# Freezing undercoolings of tin droplets at constant cooling rate

I write $u=T_m-T$ for the undercooling, positive below the melting point $T_m$, and $q=-\mathrm dT/\mathrm dt>0$ for the cooling rate, so $\mathrm du/\mathrm dt=q$. My premises are these:

- Each droplet or joint has a uniform temperature that follows the imposed ramp.
- Nuclei appear independently in time and between droplets, at a rate $J$ per volume and time.
- The first nucleus freezes its whole droplet, and it does so at once.
- For $u\ge 0$ the rate is $J(u)=J_0\,e^{u/w}$ with constants $J_0>0$ and $w>0$. For $u<0$ there is no nucleation.

Here $J_0$ is the value of the exponential at $u=0$, and $w$ is the rise in undercooling that multiplies the rate by $e$.

## Problem 1. The liquid fraction

Many droplets of equal volume $V$ start fully liquid at $u=0$ and are cooled at constant $q$. What fraction $S(u)$ is expected to be liquid at undercooling $u$?

**Solution.** In a time $\mathrm dt$ a liquid droplet nucleates with probability $JV\,\mathrm dt$. The liquid fraction therefore obeys

$$\frac{\mathrm dS}{\mathrm dt}=-JV\,S .$$

I replace time by undercooling through $\mathrm dt=\mathrm du/q$:

$$\frac{\mathrm d\ln S}{\mathrm du}=-\frac{VJ_0}{q}\,e^{u/w}.$$

Integration from $0$, where $S=1$, gives

$$S(u)=\exp\!\left[-a\left(e^{u/w}-1\right)\right],\qquad a=\frac{VJ_0w}{q}.$$

The number $a$ is dimensionless. It compares the nucleation rate of one droplet at the melting point, $VJ_0$, with the rate $q/w$ at which the ramp crosses one width $w$. The $-1$ comes from the start of the ramp and makes $S(0)=1$.

## Problem 2. The Gumbel form and its mode

Show that for small $a$ the liquid fraction becomes a Gumbel law, bound the error, and find the most probable freezing undercooling.

**Solution.** I drop the $-1$ and define

$$G(u)=\exp\!\left[-a\,e^{u/w}\right]=\exp\!\left[-e^{z}\right],\qquad z=\frac{u-u_m}{w},$$

with

$$u_m=-w\ln a=w\ln\frac{q}{VJ_0w}.$$

Taken over all real $u$, $G$ is the survival function of the Gumbel law for smallest values.

For $u\ge 0$ I have $S=e^{a}G$, hence

$$0\le S-G=S\left(1-e^{-a}\right)\le 1-e^{-a}<a .$$

For $u<0$ every droplet is liquid, so $S=1$. There $G>e^{-a}$, and the difference again stays below $a$. The two curves thus differ by less than $a$ at every undercooling.

The probability density belonging to $G$ is

$$g(u)=-\frac{\mathrm dG}{\mathrm du}=\frac1w\,e^{\,z-e^{z}} .$$

Its exponent has the derivative $1-e^z$ with respect to $z$, which is positive below $z=0$ and negative above. The single maximum therefore lies at $u=u_m$. For $u\ge0$ the density belonging to $S$ is $e^a g$, a constant multiple of $g$, so for $a<1$ it has its maximum at the same $u_m$.

Two readings of the mode follow. The Gumbel liquid fraction there is $1/e$. The nucleation rate per droplet there is $VJ(u_m)=q/w$: the density peaks when a droplet nucleates at the rate at which the ramp crosses one width.

## Problem 3. Mean, standard deviation and skewness

Find the first three cumulants of the Gumbel law, and show that the mean and variance of the actual freezing process tend to them as $a\to0$.

**Solution.** I set $y=e^z$. Since $G=e^{-y}$ is the probability that this variable exceeds $y$, it is exponentially distributed with unit mean. For $k>-1$,

$$\left\langle e^{kz}\right\rangle=\int_0^\infty y^k e^{-y}\,\mathrm dy=\Gamma(1+k).$$

The cumulants of $z$ are the derivatives of $\ln\Gamma(1+k)$ at $k=0$. They are $-\gamma$, $\pi^2/6$ and $-2\zeta(3)$, where $\gamma$ is Euler's constant and $\zeta$ the Riemann zeta function. Scaling by $w$ gives

$$\langle u\rangle=u_m-\gamma w,\qquad \sigma_u=\frac{\pi w}{\sqrt6}.$$

The skewness is $-12\sqrt6\,\zeta(3)/\pi^3=$ −1.14. Its sign matches the shape of $g$: toward small undercooling the density decays as $e^z$, toward large undercooling as $e^{z-e^z}$. The mean lies below the mode for the same reason.

Now I restore the start of the ramp. With $Y=a\,e^{u/w}$, Problem 1 says that $Y$ exceeds a value $Y_1\ge a$ with probability $e^{-(Y_1-a)}$. Hence $Y=a+y$, with $y$ again exponential with unit mean, and

$$u=u_m+w\ln(y+a).$$

This holds for any $a>0$. For $0<a\le1$ the magnitude of $\ln(y+a)$ is bounded by $|\ln y|+\ln(1+y)$, whose square has a finite mean. By dominated convergence the mean and variance of $\ln(y+a)$ tend to those of $\ln y$ as $a\to0$. The standard deviation $\pi w/\sqrt6$ is thus the small-$a$ limit for the real ramp.

## Problem 4. Cooling rate and unequal droplets

An emulsion contains droplets of diameter $d$ with volume $V=\pi d^3/6$. The logarithm of $d$ has standard deviation $s$ over the population, and all droplets share $J_0$ and $w$. In the limit of small $a$ for every droplet, find the standard deviation of the freezing undercooling. Then find a way to obtain $w$ that the size spread does not disturb.

**Solution.** From Problem 3, each droplet freezes at

$$u=w\ln\frac{q}{J_0w}-w\ln V+w\ln y ,$$

where $y$ is independent of $V$. The variances of the last two terms add. Since $\ln V=3\ln d+\text{constant}$, the variance of $\ln V$ is $9s^2$, and

$$\sigma_u=w\sqrt{\frac{\pi^2}{6}+9s^2}.$$

If I took this spread for that of equal droplets, I would infer the apparent width

$$w_{\rm app}=\frac{\sqrt6\,\sigma_u}{\pi}=w\sqrt{1+\frac{54s^2}{\pi^2}},$$

which exceeds $w$ whenever $s>0$.

The mean over the population is

$$\langle u\rangle=w\ln\frac{q}{J_0w}-w\langle\ln V\rangle-\gamma w .$$

For the same population at two cooling rates $q_1$ and $q_2$, the terms with volume and $\gamma$ cancel:

$$w=\frac{\langle u\rangle_2-\langle u\rangle_1}{\ln(q_2/q_1)} .$$

The shift of the mean with cooling rate therefore gives $w$ itself, whatever the size distribution. The width of one freezing peak mixes $w$ with $s$.

## Problem 5. A tin emulsion on a cooling ramp

Pure Sn droplets of diameter 10 µm are dispersed in an emulsion and cooled at 20 K/min. I assume the model parameters $J_0=$ 1 m⁻³ s⁻¹ and $w=$ 3 K. Find the distribution of freezing undercoolings, first for equal droplets. Then let half of the droplets have diameter $d\,e^{s}$ and half $d\,e^{-s}$, with an assumed $s=$ 0.2. Finally, find the effect of doubling the cooling rate, and the mode for a joint of ten times the diameter.

**Solution.** The cooling rate is $q=$ 0.333 K/s and the droplet volume is $V=$ 524 µm³. These give

$$a=\frac{VJ_0w}{q}=$$ 

4.71 × 10⁻¹⁵. By Problem 2 this number also bounds the difference between the liquid fraction and its Gumbel form, so I use the Gumbel form.

To find the undercooling at which a fraction $p$ has frozen, I set $G=1-p$ and solve:

$$u_p=u_m+w\ln\!\left[-\ln(1-p)\right].$$

For equal droplets the model gives:

| Quantity | Expression | Value |
|---|---|---|
| Mode | $w\ln[q/(VJ_0w)]$ | 98.97 K |
| Mean | $u_m-\gamma w$ | 97.23 K |
| Standard deviation | $\pi w/\sqrt6$ | 3.848 K |
| One tenth frozen | $u_{1/10}$ | 92.21 K |
| Nine tenths frozen | $u_{9/10}$ | 101.5 K |

As a check on the limit, I computed the standard deviation from $u=u_m+w\ln(y+a)$ with the actual $a$. It is 3.848 K, in agreement with the table.

The ramp takes 27.8 s to go from one tenth to nine tenths frozen. At the mode the nucleation rate is $J(u_m)=q/(Vw)=$ 2.12 × 10¹⁴ m⁻³ s⁻¹.

**Two sizes.** The diameters are now 8.19 µm and 12.2 µm. The standard deviation of $\ln d$ equals $s$, so Problem 4 gives $\sigma_u=$ 4.25 K. Read as the spread of equal droplets, this would yield $w_{\rm app}=$ 3.31 K in place of the assumed 3 K.

**Doubled cooling rate.** The mean moves up by $w\ln2=$ 2.08 K, for equal and for unequal droplets alike. Dividing this shift by $\ln 2$ returns the assumed $w$.

**From droplet to joint.** A joint modelled as a sphere of ten times the diameter, with the same $J_0$, $w$ and $q$, has a thousand times the volume. Its mode is lower by $3w\ln10=$ 20.7 K and lies at 78.2 K. Its standard deviation remains $\pi w/\sqrt6$ in the small-$a$ limit, because volume enters the Gumbel law through its position alone.

How do a faster ramp and a larger volume change the course of freezing? The liquid fraction $S(u)$ is plotted for equal droplets of diameter 10 µm cooled at 20 K/min, for the same droplets at twice that rate, and for the joint at the original rate, all with $J_0=$ 1 m⁻³ s⁻¹ and $w=$ 3 K. The curve keeps its shape and only moves, slightly to larger undercooling for the doubled rate and much further to smaller undercooling for the joint, and each curve crosses $1/e$ at its mode.

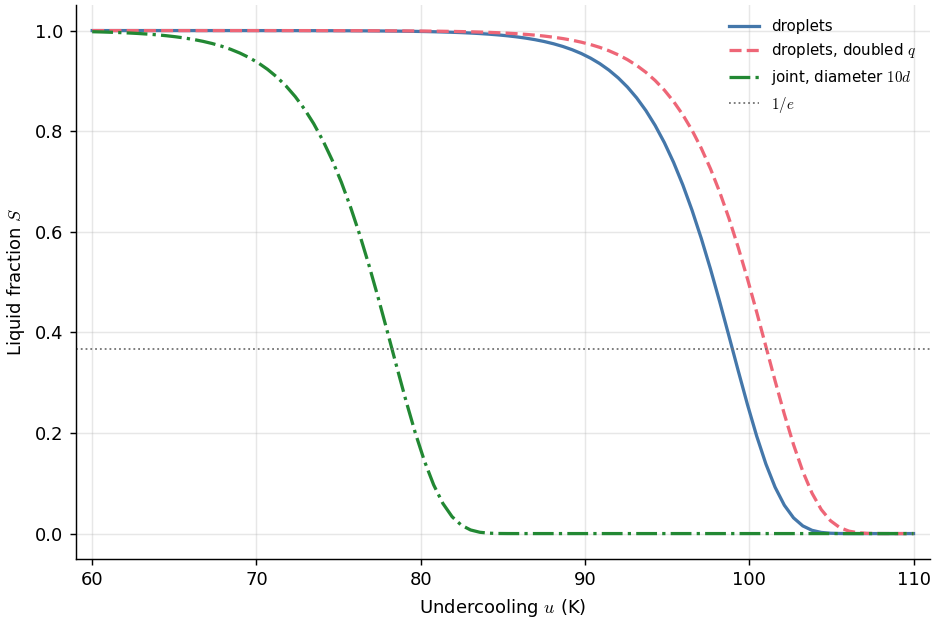

These temperatures are results of the model with the assumed $J_0$ and $w$. For equal volumes, small $a$ and an exponential nucleation rate, the result is

$$S(u)\simeq\exp\!\left[-\frac{VJ_0w}{q}\,e^{u/w}\right],\qquad u_m=w\ln\frac{q}{VJ_0w},\qquad \sigma_u=\frac{\pi w}{\sqrt6}.$$